\subsection*{Premises and conventions}

\textbf{Lecturer.} We want the radial integral of the electric dipole operator between two states of a one-electron atom that have the same principal quantum number. Our premises are that a single electron obeys the nonrelativistic Schr\"odinger equation, that it moves in the field of a fixed point charge $Z>0$, and that nothing acts on its spin. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees. We take the bound spectrum of the Coulomb problem as known:
\begin{equation}\label{eq:H}
H=\frac{p^2}{2}-\frac{Z}{r},\qquad E_n=-\frac{Z^2}{2n^2},\qquad n=1,2,\dots
\end{equation}
To each $n$ belongs one state for each pair $l,m$ with $0\le l\le n-1$ and $|m|\le l$, and these $n^2$ states form a shell. We write them as $|nlm\rangle=P_{nl}(r)Y_{lm}/r$, with Condon--Shortley phases for the spherical harmonics. The radial functions obey
\begin{equation}\label{eq:rad}
H_lP_{nl}=E_nP_{nl},\qquad H_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac{Z}{r}.
\end{equation}
We choose them real, normalised by $\int_0^\infty P_{nl}^2\,dr=1$, and positive just outside the origin. The integral to be found, and an overlap that we shall find along with it, are
\begin{equation}\label{eq:def}
D_{nl}=\int_0^\infty P_{n,l-1}\,r\,P_{nl}\,dr,\qquad S_{nl}=\int_0^\infty P_{n,l-1}P_{nl}\,dr,
\end{equation}
for $1\le l\le n-1$. We also write $D_{nl}=\langle n,l-1|r|n,l\rangle$.

\textbf{Student.} The dipole is a vector, and the shell has $n^2$ states. Why should one integral with neighbouring values of $l$ cover all of that?

\textbf{Lecturer.} Write $\mathbf r=r\,\hat{\mathbf r}$. Each matrix element then factorises into a radial integral and an angular integral of $\hat{\mathbf r}$. The components of $\hat{\mathbf r}$ are combinations of spherical harmonics of rank one, so the triangle rule lets $l$ change by at most one, and their odd parity forbids it to stay the same. The radial functions are real, so the step up from $l$ to $l+1$ has the radial integral $D_{n,l+1}$. Throughout, the second index of $D$ is the larger of the two orbital quantum numbers.

\subsection*{Factorising the radial equation}

\textbf{Student.} The two functions in $D_{nl}$ solve two different second-order equations. I see nothing that connects them, short of writing out both and multiplying term by term.

\textbf{Lecturer.} A first-order operator connects them. For any differentiable function $W(r)$, the product rule gives
\begin{equation}\label{eq:prod}
\Bigl(\mp\frac{d}{dr}+W\Bigr)\Bigl(\pm\frac{d}{dr}+W\Bigr)=-\frac{d^2}{dr^2}+W^2\mp W'.
\end{equation}
Try $W=a/r+b$ with constants $a$ and $b$. Then $W^2-W'=a(a+1)/r^2+2ab/r+b^2$. This reproduces the terms in $1/r^2$ and $1/r$ of $2H_l$ if $a=l$ and $b=-Z/l$. For $l\ge1$ we therefore define
\begin{equation}\label{eq:B}
W_l=\frac{l}{r}-\frac{Z}{l},\qquad B_l=\frac{d}{dr}+W_l,\qquad B_l^\dagger=-\frac{d}{dr}+W_l.
\end{equation}
In the opposite order of the factors, $W_l'=-l/r^2$ enters with the other sign, and the coefficient of $1/r^2$ becomes $l^2-l=(l-1)l$. That is the centrifugal coefficient of $2H_{l-1}$. The two orders give
\begin{equation}\label{eq:fac}
B_l^\dagger B_l=2H_l+\frac{Z^2}{l^2},\qquad B_lB_l^\dagger=2H_{l-1}+\frac{Z^2}{l^2}.
\end{equation}

\textbf{Student.} You put a dagger on the second operator, but we are on a half-line. What happens to the boundary terms?

\textbf{Lecturer.} Integration by parts gives
\begin{equation}\label{eq:adj}
\int_0^\infty f\,(B_lg)\,dr=\int_0^\infty (B_l^\dagger f)\,g\,dr+\bigl[fg\bigr]_0^\infty.
\end{equation}
The dagger is justified when $fg$ vanishes at both ends. We shall see that each radial function is a polynomial without constant term multiplied by a decaying exponential, so the condition holds for any two of them.

\textbf{Student.} And why should $B_l$ keep us inside the shell? An operator that changes the function might change its energy too.

\textbf{Lecturer.} Evaluate the triple product $B_lB_l^\dagger B_l$ in two ways, grouping first the last two factors and then the first two. The same constant $Z^2/l^2$ appears in both parts of \eqref{eq:fac}, so it cancels and leaves
\begin{equation}\label{eq:int}
H_{l-1}B_l=B_lH_l.
\end{equation}
Apply this to $P_{nl}$. It says that $B_lP_{nl}$ solves the radial equation for $l-1$ with the same energy $E_n$.

\subsection*{The ladder and its normalisation}

\textbf{Student.} Solving the differential equation does not make it a bound state. It could be singular at the origin, since $W_l$ contains $1/r$, or it could be zero everywhere.

\textbf{Lecturer.} We can exclude both by building the shell from its largest $l$ downwards. The equation $B_n^\dagger P=0$ reads $P'=(n/r-Z/n)P$, and its solution is proportional to $r^ne^{-Zr/n}$. By the second part of \eqref{eq:fac} with $l=n$, this function satisfies $H_{n-1}P=-Z^2P/(2n^2)$. It is therefore the radial function with $l=n-1$. The integral $\int_0^\infty r^ke^{-\beta r}dr=k!/\beta^{k+1}$ fixes its normalisation:
\begin{equation}\label{eq:top}
P_{n,n-1}=\sqrt{\frac{\beta^{2n+1}}{(2n)!}}\;r^ne^{-\beta r/2},\qquad \beta=\frac{2Z}{n}.
\end{equation}
Now suppose that $P_{nl}=r^{l+1}q(r)e^{-Zr/n}$, where $q$ is a polynomial of degree $n-l-1$ with $q(0)>0$. Equation \eqref{eq:top} has this form, with constant $q$. Differentiating and adding $W_lP_{nl}$, we get
\begin{equation}\label{eq:ind}
B_lP_{nl}=r^l\Bigl[(2l+1)q+rq'-Z\Bigl(\frac1n+\frac1l\Bigr)rq\Bigr]e^{-Zr/n}.
\end{equation}
The bracket is a polynomial of degree $n-l$, and its value at the origin is $(2l+1)q(0)>0$. So the new function is not zero, it vanishes at the origin as $r^l$, it decays at infinity, and it is positive just outside the origin. The shell has one radial function for each $l$, so $B_lP_{nl}$ is a positive multiple of $P_{n,l-1}$. It has the supposed form with $l$ lowered by one, and induction carries us down to $l=0$.

\textbf{Student.} A positive multiple is not enough. Any error in that factor goes straight into the dipole integral.

\textbf{Lecturer.} Call the factor $\kappa$, and abbreviate $u=P_{nl}$ and $v=P_{n,l-1}$, so that $B_lu=\kappa v$. Square this and integrate. The boundary term in \eqref{eq:adj} vanishes, so the first part of \eqref{eq:fac} gives
\begin{equation}\label{eq:k2}
\kappa^2=\int_0^\infty u\,B_l^\dagger B_lu\,dr=2E_n+\frac{Z^2}{l^2}=\frac{Z^2}{l^2}-\frac{Z^2}{n^2}.
\end{equation}
We have shown that $\kappa$ is positive, hence
\begin{equation}\label{eq:k}
\kappa=\frac{Z}{nl}\sqrt{n^2-l^2}.
\end{equation}
For the way back up, apply $B_l^\dagger$ to $B_lu=\kappa v$. The left side becomes $\kappa^2u$, and dividing by $\kappa$ gives $B_l^\dagger v=\kappa u$. We now have a pair of first-order equations:
\begin{equation}\label{eq:pair}
u'+W_lu=\kappa v,\qquad -v'+W_lv=\kappa u.
\end{equation}

\subsection*{From the ladder to the integral}

\textbf{Student.} Those give me matrix elements of $d/dr+W_l$. I asked for a matrix element of $r$, and $r$ is not in the ladder operator at all.

\textbf{Lecturer.} We bring it in as a weight. Multiply the first equation of \eqref{eq:pair} by $u$ and the second by $v$. Both right sides become the product we need:
\begin{equation}\label{eq:uv}
\kappa\,uv=\tfrac12(u^2)'+W_lu^2=-\tfrac12(v^2)'+W_lv^2.
\end{equation}
Multiply by $r^s$, with $s=0$ or $s=1$, and integrate. Write $\langle f\rangle_l=\int_0^\infty fP_{nl}^2\,dr$ for a mean value within our fixed shell. The derivative term is integrated by parts,
\begin{equation}
\frac12\int_0^\infty r^s(u^2)'\,dr=-\frac{s}{2}\langle r^{s-1}\rangle_l,
\end{equation}
where the boundary term is zero because $r^su^2$ vanishes at both ends. The same step holds for $v$. Inserting $W_l=l/r-Z/l$, we obtain two expressions for one integral:
\begin{equation}\label{eq:mu}
\kappa\int_0^\infty r^suv\,dr=\Bigl(l-\frac s2\Bigr)\langle r^{s-1}\rangle_l-\frac Zl\langle r^s\rangle_l,
\end{equation}
\begin{equation}\label{eq:mv}
\kappa\int_0^\infty r^suv\,dr=\Bigl(l+\frac s2\Bigr)\langle r^{s-1}\rangle_{l-1}-\frac Zl\langle r^s\rangle_{l-1}.
\end{equation}
For $s=1$ the left side is $\kappa D_{nl}$, and the mean value of $r^0$ is one by normalisation:
\begin{equation}\label{eq:two}
\kappa D_{nl}=l-\frac12-\frac Zl\langle r\rangle_l=l+\frac12-\frac Zl\langle r\rangle_{l-1}.
\end{equation}

\textbf{Student.} Then you have traded one unknown integral for two unknown mean radii. If you now quote a formula for $\langle r\rangle$, the derivation has a hole in it.

\textbf{Lecturer.} The two expressions in \eqref{eq:two} must agree, and that condition determines the mean radii. Subtracting one from the other gives
\begin{equation}\label{eq:rec}
\langle r\rangle_{l-1}-\langle r\rangle_l=\frac lZ.
\end{equation}
The starting value comes from \eqref{eq:top}. Putting an extra factor $r$ into the normalisation integral changes $(2n)!/\beta^{2n+1}$ into $(2n+1)!/\beta^{2n+2}$, so
\begin{equation}\label{eq:rtop}
\langle r\rangle_{n-1}=\frac{2n+1}{\beta}=\frac{n(2n+1)}{2Z}.
\end{equation}
To reach a given $l$ we add the steps \eqref{eq:rec} from $n-1$ down to $l+1$. They form an arithmetic series, whose sum is $[n(n-1)-l(l+1)]/(2Z)$. Therefore
\begin{equation}\label{eq:r}
\langle r\rangle_l=\frac{n(2n+1)+n(n-1)-l(l+1)}{2Z}=\frac{3n^2-l(l+1)}{2Z}.
\end{equation}
Put this into the first expression in \eqref{eq:two} and bring everything over the denominator $2l$:
\begin{equation}
\kappa D_{nl}=\frac{2l^2-l-3n^2+l^2+l}{2l}=-\frac{3(n^2-l^2)}{2l}.
\end{equation}
Dividing by the value \eqref{eq:k} of $\kappa$ gives the result:
\begin{equation}\label{eq:D}
\boxed{\;\langle n,l-1|r|n,l\rangle=-\frac{3n}{2Z}\sqrt{n^2-l^2}\;}
\end{equation}
It holds for $1\le l\le n-1$, in units of $a_0$, for a nonrelativistic electron in the field of a fixed point charge, with radial functions positive near the origin.

\subsection*{The sign, a direct check and the overlap}

\textbf{Student.} A radial distance is positive. How can its integral come out negative?

\textbf{Lecturer.} The weight $r$ is positive, but the product $uv$ changes sign. Near the origin it is positive by our convention. In \eqref{eq:ind} each downward step multiplies the highest coefficient of $q$ by a negative number, so $P_{nl}$ has the sign $(-1)^{n-l-1}$ at large $r$, and $uv$ is negative there. If you prefer radial functions that are positive at large $r$, multiply each by $(-1)^{n-l-1}$. Neighbours then acquire opposite factors, and $D_{nl}$ changes sign. The statement that is independent of this choice is
\begin{equation}\label{eq:abs}
\bigl|\langle n,l-1|r|n,l\rangle\bigr|=\frac{3n}{2Z}\sqrt{n^2-l^2}.
\end{equation}

\textbf{Student.} I would still like to see one case integrated directly, with no recursion for mean radii.

\textbf{Lecturer.} Take $n=2$ and $l=1$, for which $\kappa=\sqrt3\,Z/2$. Equation \eqref{eq:top} gives the $2p$ function, and \eqref{eq:ind} divided by $\kappa$ gives the $2s$ function:
\begin{equation}
P_{21}=\frac{Z^{5/2}}{2\sqrt6}\,r^2e^{-Zr/2},\qquad P_{20}=\frac{Z^{3/2}}{\sqrt2}\,r\Bigl(1-\frac{Zr}{2}\Bigr)e^{-Zr/2}.
\end{equation}
With $x=Zr$ the integral is
\begin{equation}
D_{21}=\frac{1}{4\sqrt3\,Z}\int_0^\infty\Bigl(x^4-\frac{x^5}{2}\Bigr)e^{-x}dx=\frac{4!-5!/2}{4\sqrt3\,Z}=-\frac{3\sqrt3}{Z}.
\end{equation}
Formula \eqref{eq:D} gives $-(3/Z)\sqrt{4-1}$, which agrees in magnitude and in sign.

\textbf{Student.} You also defined an overlap $S_{nl}$. Surely that is zero, since states of different $l$ are orthogonal.

\textbf{Lecturer.} The full states are orthogonal through their spherical harmonics. The overlap $S_{nl}$ contains the radial functions alone. To find it, set $s=0$ in \eqref{eq:mu} and \eqref{eq:mv}:
\begin{equation}
\kappa S_{nl}=l\langle r^{-1}\rangle_l-\frac Zl=l\langle r^{-1}\rangle_{l-1}-\frac Zl.
\end{equation}
The second equality shows that $\langle r^{-1}\rangle$ is the same for every $l$ in the shell. For the function \eqref{eq:top} it equals $\beta/(2n)=Z/n^2$. Hence $\kappa S_{nl}=-Z(n^2-l^2)/(ln^2)$, and division by $\kappa$ gives
\begin{equation}\label{eq:S}
S_{nl}=-\frac{\sqrt{n^2-l^2}}{n},\qquad D_{nl}=\frac{3n^2}{2Z}\,S_{nl}.
\end{equation}
The ratio of the dipole integral to the overlap is independent of $l$.

\textbf{Student.} Something still bothers me at large $l$. By \eqref{eq:r}, both states have mean radii of order $n^2/Z$. Yet for $l=n-1$ your formula gives $(3n/2Z)\sqrt{2n-1}$, which grows like $n^{3/2}$. Where did the rest go?

\textbf{Lecturer.} It cancels between the two signs of $uv$. The function \eqref{eq:top} has no node, and its maximum lies at $r=n^2/Z$. For its neighbour, put $l=n-1$ and constant $q$ into \eqref{eq:ind}. The bracket is then proportional to $1-Zr/[n(n-1)]$, so the neighbour has its node at $r=n(n-1)/Z$, a fraction $1/n$ inside that maximum. The regions on the two sides of the node contribute with opposite signs, and they leave the overlap $-\sqrt{2n-1}/n$. Multiplying by $3n^2/(2Z)$ gives the growth you noticed.

\subsection*{The Runge--Lenz form}

\textbf{Student.} Does it mean anything that $D_{nl}/S_{nl}$ is independent of $l$, or is it an accident of the algebra?

\textbf{Lecturer.} It turns the result into a relation between vector operators. The matrix elements of $\mathbf r$ and of $\hat{\mathbf r}$ have the same angular integrals, and their radial integrals are $D_{nl}$ and $S_{nl}$. If $\Pi_n$ is the projector on the shell, \eqref{eq:S} therefore says
\begin{equation}\label{eq:rhat}
\Pi_n\,\mathbf r\,\Pi_n=\frac{3n^2}{2Z}\,\Pi_n\,\hat{\mathbf r}\,\Pi_n.
\end{equation}
Now define the Runge--Lenz vector $\mathbf M$, and its scaled form $\mathbf A$ on the shell, by
\begin{equation}\label{eq:M}
\mathbf M=\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-Z\hat{\mathbf r},\qquad \mathbf A=\frac{\Pi_n\mathbf M\Pi_n}{\sqrt{-2E_n}}=\frac nZ\,\Pi_n\mathbf M\Pi_n,
\end{equation}
where $\mathbf L=\mathbf r\times\mathbf p$. I claim that the term containing $\mathbf p$ has no matrix elements within the shell.

\textbf{Student.} That term is a product of two operators, and neither of them is zero. Why should it drop out?

\textbf{Lecturer.} It is a commutator. From $[L_i,p_j]=i\epsilon_{ijk}p_k$, with sums over repeated indices, we get $[L^2,p_j]=i\epsilon_{ijk}(L_ip_k+p_kL_i)$. In vector form this is
\begin{equation}\label{eq:comm}
\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)=-\frac i2\,[L^2,\mathbf p].
\end{equation}
Our states are eigenstates of $L^2$, so each matrix element of this commutator is a number multiplied by the matrix element of $\mathbf p$. Next, \eqref{eq:H} gives $\mathbf p=i[H,\mathbf r]$, and so
\begin{equation}\label{eq:p}
\langle n'l'm'|\mathbf p|nlm\rangle=i(E_{n'}-E_n)\langle n'l'm'|\mathbf r|nlm\rangle.
\end{equation}
For $n'=n$ the energy difference is zero and the matrix element of $\mathbf r$ is finite, so the matrix element of $\mathbf p$ vanishes. What remains of \eqref{eq:M} is $\mathbf A=-n\,\Pi_n\hat{\mathbf r}\Pi_n$. Combining this with \eqref{eq:rhat}, we find
\begin{equation}\label{eq:A}
\Pi_n\,\mathbf r\,\Pi_n=-\frac{3n}{2Z}\,\mathbf A.
\end{equation}
This relation contains no wave functions, so its minus sign does not depend on their phases. It is tied to the sign chosen for $\mathbf M$ in \eqref{eq:M}.

\textbf{Student.} Then may I replace $\mathbf r$ by $-(3n/2Z)\mathbf A$ wherever it occurs, for instance in $r^2$?

\textbf{Lecturer.} No, the projectors are part of the statement. In $\Pi_n\,\mathbf r\cdot\mathbf r\,\Pi_n$ the intermediate states run over the whole spectrum, whereas the square of \eqref{eq:A} keeps them inside the shell. The shell $n=1$ shows the difference. It holds a single $s$ state, so $\Pi_1\mathbf r\Pi_1=0$ by parity, while the mean value of $r^2$ is positive.

\subsection*{High-$l$ states of rubidium with $n=50$}

\textbf{Student.} I want numbers for the high-$l$ states of rubidium with $n=50$. But rubidium has a core of other electrons, and your first premise was a single electron.

\textbf{Lecturer.} We need a model, then. We treat one excited electron and replace the nucleus and all the other electrons by a fixed point charge. For this charge we assume $Z=1$, the net charge left when one electron is taken from a neutral atom. The premises of \eqref{eq:D} hold in this model, and the numbers that follow are the model's. Equations \eqref{eq:r}, \eqref{eq:S} and \eqref{eq:D} give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$l$ & $\langle r\rangle_l/a_0$ & $S_{nl}$ & $D_{nl}/a_0$ & $|D_{nl}|$ in nm\\
\hline
$49$ & $2525$ & $-0.199$ & $-746.2$ & $39.5$\\
$48$ & $2574$ & $-0.280$ & $-1050.0$ & $55.6$\\
$45$ & $2715$ & $-0.436$ & $-1634.6$ & $86.5$\\
$40$ & $2930$ & $-0.600$ & $-2250.0$ & $119$\\
\hline
\end{tabular}
\end{center}

Each row refers to the step between $l$ and $l-1$. In the first row the magnitude of the dipole integral is less than a third of the mean radius, which is the cancellation across the node that we found above.

The magnitude $|D_{nl}|$ is plotted together with the mean radius $\langle r\rangle_l$ across the whole shell, for $n=50$ and $Z=1$, with the curves drawn continuously through the integer values of $l$. At small $l$ both lie close to $3n^2/(2Z)=3750\,a_0$. As $l$ grows to $49$, the mean radius falls only to $2525\,a_0$, whereas the dipole integral drops ever more steeply, to a magnitude of $746\,a_0$.

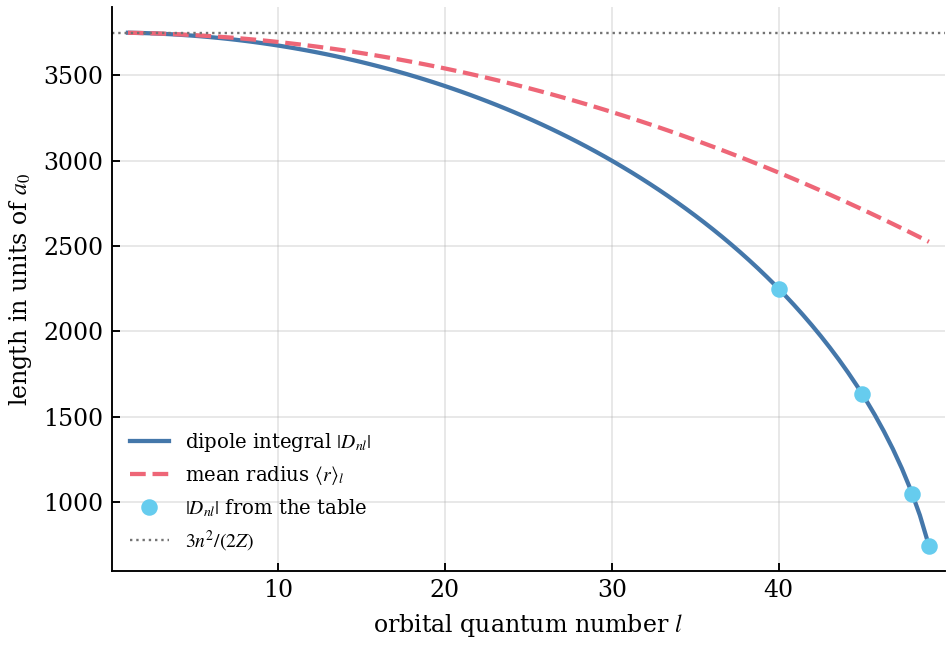

\textbf{Student.} Those are radial integrals, and their sign was a convention. Can you turn the first row into an energy?

\textbf{Lecturer.} Apply a uniform electric field $F$ along $z$. The electron has charge $-1$, so the perturbation is $Fz$, and we take as a further premise that first-order degenerate perturbation theory within the shell applies. The perturbation conserves $m$. Choose $m=n-2$, for which the shell has two states, with $l=n-1$ and $l=n-2$. Their diagonal elements of $z$ vanish by parity. The recurrence relation of the spherical harmonics gives the angular integral
\begin{equation}\label{eq:angle}
\int Y_{l-1,m}^*\cos\theta\;Y_{lm}\,d\Omega=\sqrt{\frac{l^2-m^2}{4l^2-1}}.
\end{equation}
For $l=n-1$ and $m=n-2$ the numerator is $2n-3$ and the denominator is $(2n-3)(2n-1)$, so the angular integral is $1/\sqrt{2n-1}$. It cancels the square root in $D_{n,n-1}$:
\begin{equation}\label{eq:z}
\langle n,n-2,m|z|n,n-1,m\rangle=\frac{D_{n,n-1}}{\sqrt{2n-1}}=-\frac{3n}{2Z}.
\end{equation}
A symmetric two-by-two matrix with zero diagonal has as its eigenvalues plus and minus its off-diagonal element, so the sign convention drops out. The eigenstates are the normalised sum and difference of the two states, and their energy shifts and splitting are
\begin{equation}\label{eq:stark}
\delta E=\mp\frac{3n}{2Z}F,\qquad \Delta E=\frac{3n}{Z}F.
\end{equation}
In our model the two eigenstates carry opposite electric dipole moments of magnitude $75\,ea_0$, or 191 debye. In a field of 1 V/cm their splitting is $\Delta E/h=192$ MHz. That is less than one percent of the interval to the shell $n+1$, for which \eqref{eq:H} gives $(E_{n+1}-E_n)/h=51.1$ GHz.